\section*{Response of the numerical diffusion length to changes of mesh and transport parameters}

\subsection*{Question}

Holes are injected into the n-type emitter of a silicon bipolar transistor. Model the neutral emitter as a uniform, field-free half-space $x\ge 0$ in steady state and low injection, with constant hole diffusivity $D$ and lifetime $\tau$. The excess hole density $p$ is bounded, equals $p_0>0$ at the depletion edge $x=0$, and obeys
\begin{equation}
D\,\frac{d^2p}{dx^2}=\frac{p}{\tau},
\end{equation}
so that $p=p_0\exp(-x/L)$ with $L=\sqrt{D\tau}$. Take the assumed model parameters $D=2$~cm$^2$/s and $\tau=0.2$~ns; all numerical results belong to this model. The equation is discretised by the box method on a uniform mesh of spacing $h=100$~nm, with recombination lumped at the nodes.

Find the decay length $L_h$ of the discrete solution and its relative error $\varepsilon=L_h/L-1$. Predict, first by reasoning and then by calculation, how both respond to each separate change:

(a) $h$ is halved;

(b) $h$ is multiplied by 8;

(c) $\tau$ is divided by 4;

(d) $D$ is multiplied by 4;

(e) $p_0$ is doubled, within low injection.

Which spacing restores the original relative error in case (c)?

\subsection*{Solution}

\paragraph{Discrete decay length.}
Let $p_i$ be the density at $x_i=ih$. The particle flux from node $i$ to node $i+1$ is $-D(p_{i+1}-p_i)/h$, and the lumped recombination in box $i$ is $hp_i/\tau$. Balancing net inflow against recombination gives, for $i\ge1$,
\begin{equation}
p_{i+1}-2p_i+p_{i-1}=\frac{h^2}{L^2}\,p_i .
\label{eq:box}
\end{equation}
The solutions are combinations of $\exp(\pm ih/L_h)$, where $i$ is the node index, and boundedness selects $p_i=p_0\exp(-ih/L_h)$. Substitution yields $2\cosh(h/L_h)-2=4\sinh^2(h/2L_h)=h^2/L^2$. Hence
\begin{equation}
L_h=\frac{h}{2\theta},\qquad \theta=\operatorname{arsinh}u,\qquad u=\frac{h}{2L}.
\label{eq:Lh}
\end{equation}

\paragraph{Sign of the error.}
Since $u=\sinh\theta$,
\begin{equation}
\varepsilon=\frac{\sinh\theta}{\theta}-1=\frac{\theta^2}{3!}+\frac{\theta^4}{5!}+\dots
\label{eq:err}
\end{equation}
Every term is positive and increases with $\theta$. Thus $L_h>L$, and $\varepsilon$ is an increasing function of the single ratio $h/L$.

\paragraph{Size of the error.}
For $h\ll L$, the expansion $\operatorname{arsinh}u=u-u^3/6+O(u^5)$ gives
\begin{equation}
L_h\simeq L(1+\eta),\qquad \eta=\frac{u^2}{6}=\frac{h^2}{24L^2}.
\label{eq:est}
\end{equation}
The estimate $\eta$ is also an upper bound on $\varepsilon$ for any spacing. To see this, take $g(u)=\operatorname{arsinh}u-u/(1+\eta)$, for which $g(0)=0$ and
\begin{equation}
g'(u)=\frac{1}{\sqrt{1+6\eta}}-\frac{1-\eta}{(1+\eta)^2}.
\end{equation}
This derivative is positive for $u>0$ because
\begin{equation}
(1+\eta)^4-(1-\eta)^2(1+6\eta)=\eta^2\left[(\eta-1)^2+16\right]>0 .
\end{equation}
Therefore $g>0$, which means $0<\varepsilon<\eta$.

\paragraph{Sensitivities.}
Differentiating $\sinh\theta=h/2L$ gives $d\theta=\tanh\theta\,(d\ln h-d\ln L)$. With Eq.~\eqref{eq:Lh},
\begin{equation}
d\ln L_h=(1-S)\,d\ln h+\frac{S}{2}\,(d\ln D+d\ln\tau),\qquad S=\frac{\tanh\theta}{\theta}.
\label{eq:sens}
\end{equation}
As $0<S<1$, the length $L_h$ increases with $h$, and it follows a change of $L$ in the same direction but by a smaller factor. At the reference point $L=200$~nm and $S=0.980$.

\paragraph{Predictions by reasoning.}

(a) $L$ is unchanged, so $L_h$ falls towards $L$ from above. By Eq.~\eqref{eq:est} the error drops to about a quarter.

(b) $L$ is again unchanged, so $L_h$ and $\varepsilon$ rise. The estimate $\eta$ grows by the factor $8^2$. Now $h>L$, so the premise of the expansion is lost and $\eta$ serves as an upper bound.

(c) $L$ is halved. Since $S<1$ along the whole change, $L_h$ falls but stays above half its reference value. The ratio $h/L$ doubles, so the error grows about fourfold on the same mesh.

(d) $L$ doubles, and $L_h$ rises by a factor below 2. The ratio $h/L$ is that of case (a), so the relative error is the same as there.

(e) Equation~\eqref{eq:box} is linear and homogeneous. Every $p_i$ doubles, and neither $L_h$ nor $\varepsilon$ changes.

\paragraph{Calculation.}
Equations~\eqref{eq:Lh} and \eqref{eq:est} give the following values.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Case & $h/L$ & $L$ (nm) & $L(1+\eta)$ (nm) & $L_h$ (nm) & $\eta$ (\%) & $\varepsilon$ (\%) \\
\hline
Reference, (e) & 0.50 & 200 & 202.08 & 202.05 & 1.04 & 1.02 \\
(a) $h/2$ & 0.25 & 200 & 200.52 & 200.52 & 0.260 & 0.259 \\
(b) $8h$ & 4.00 & 200 & 333.33 & 277.08 & 66.7 & 38.5 \\
(c) $\tau/4$ & 1.00 & 100 & 104.17 & 103.90 & 4.17 & 3.90 \\
(d) $4D$ & 0.25 & 400 & 401.04 & 401.04 & 0.260 & 0.259 \\
\hline
\end{tabular}
\end{center}

In (a) and (d) the error is multiplied by 0.253, against the predicted $1/4$, and in (c) by 3.81, against the predicted 4. In (b) it is multiplied by 37.6 and remains below its bound. The length $L_h$ is multiplied by 0.514 in (c) and by 1.985 in (d), whereas $L$ is multiplied by $1/2$ and 2. The discrete solution thus understates the response of the decay length to lifetime and diffusivity, as Eq.~\eqref{eq:sens} requires.

\paragraph{Restoring the error.}
By Eq.~\eqref{eq:err}, equal errors require equal $h/L$, so the spacing must scale as $\sqrt{D\tau}$. In case (c) it must be halved to 50~nm. Then $L_h=101.02$~nm, half the reference value, and $\varepsilon$ returns to 1.02\,\%.

The plot below shows $\varepsilon$ against $h$ for the reference parameters, $D=2$~cm$^2$/s and $\tau=0.2$~ns, and for cases (c) and (d), together with the bound $\eta$ for the reference parameters. On logarithmic axes the three error curves are copies of one another, shifted by factors of 2 in $h$, so the reference error is reached at 50~nm in (c) and at 200~nm in (d). The reference curve follows $\eta\propto h^2$ on fine meshes and falls increasingly below it once $h$ exceeds $L=200$~nm.

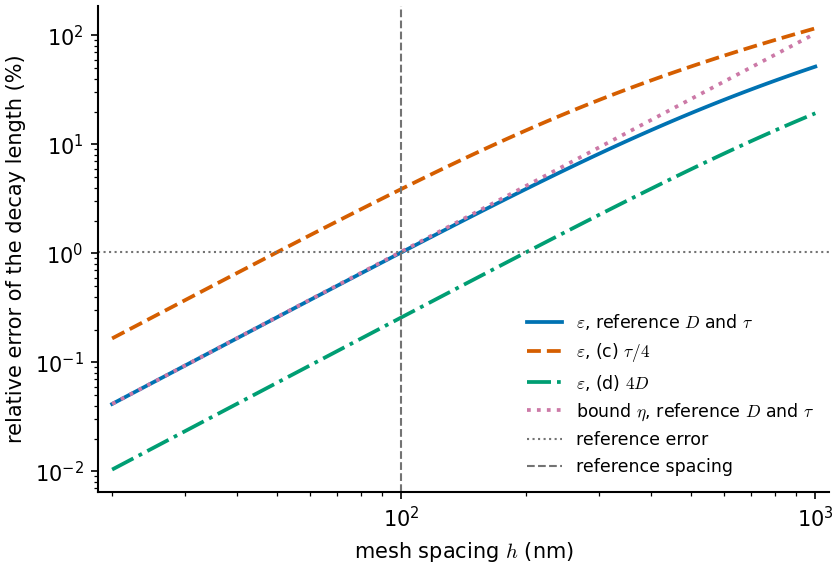

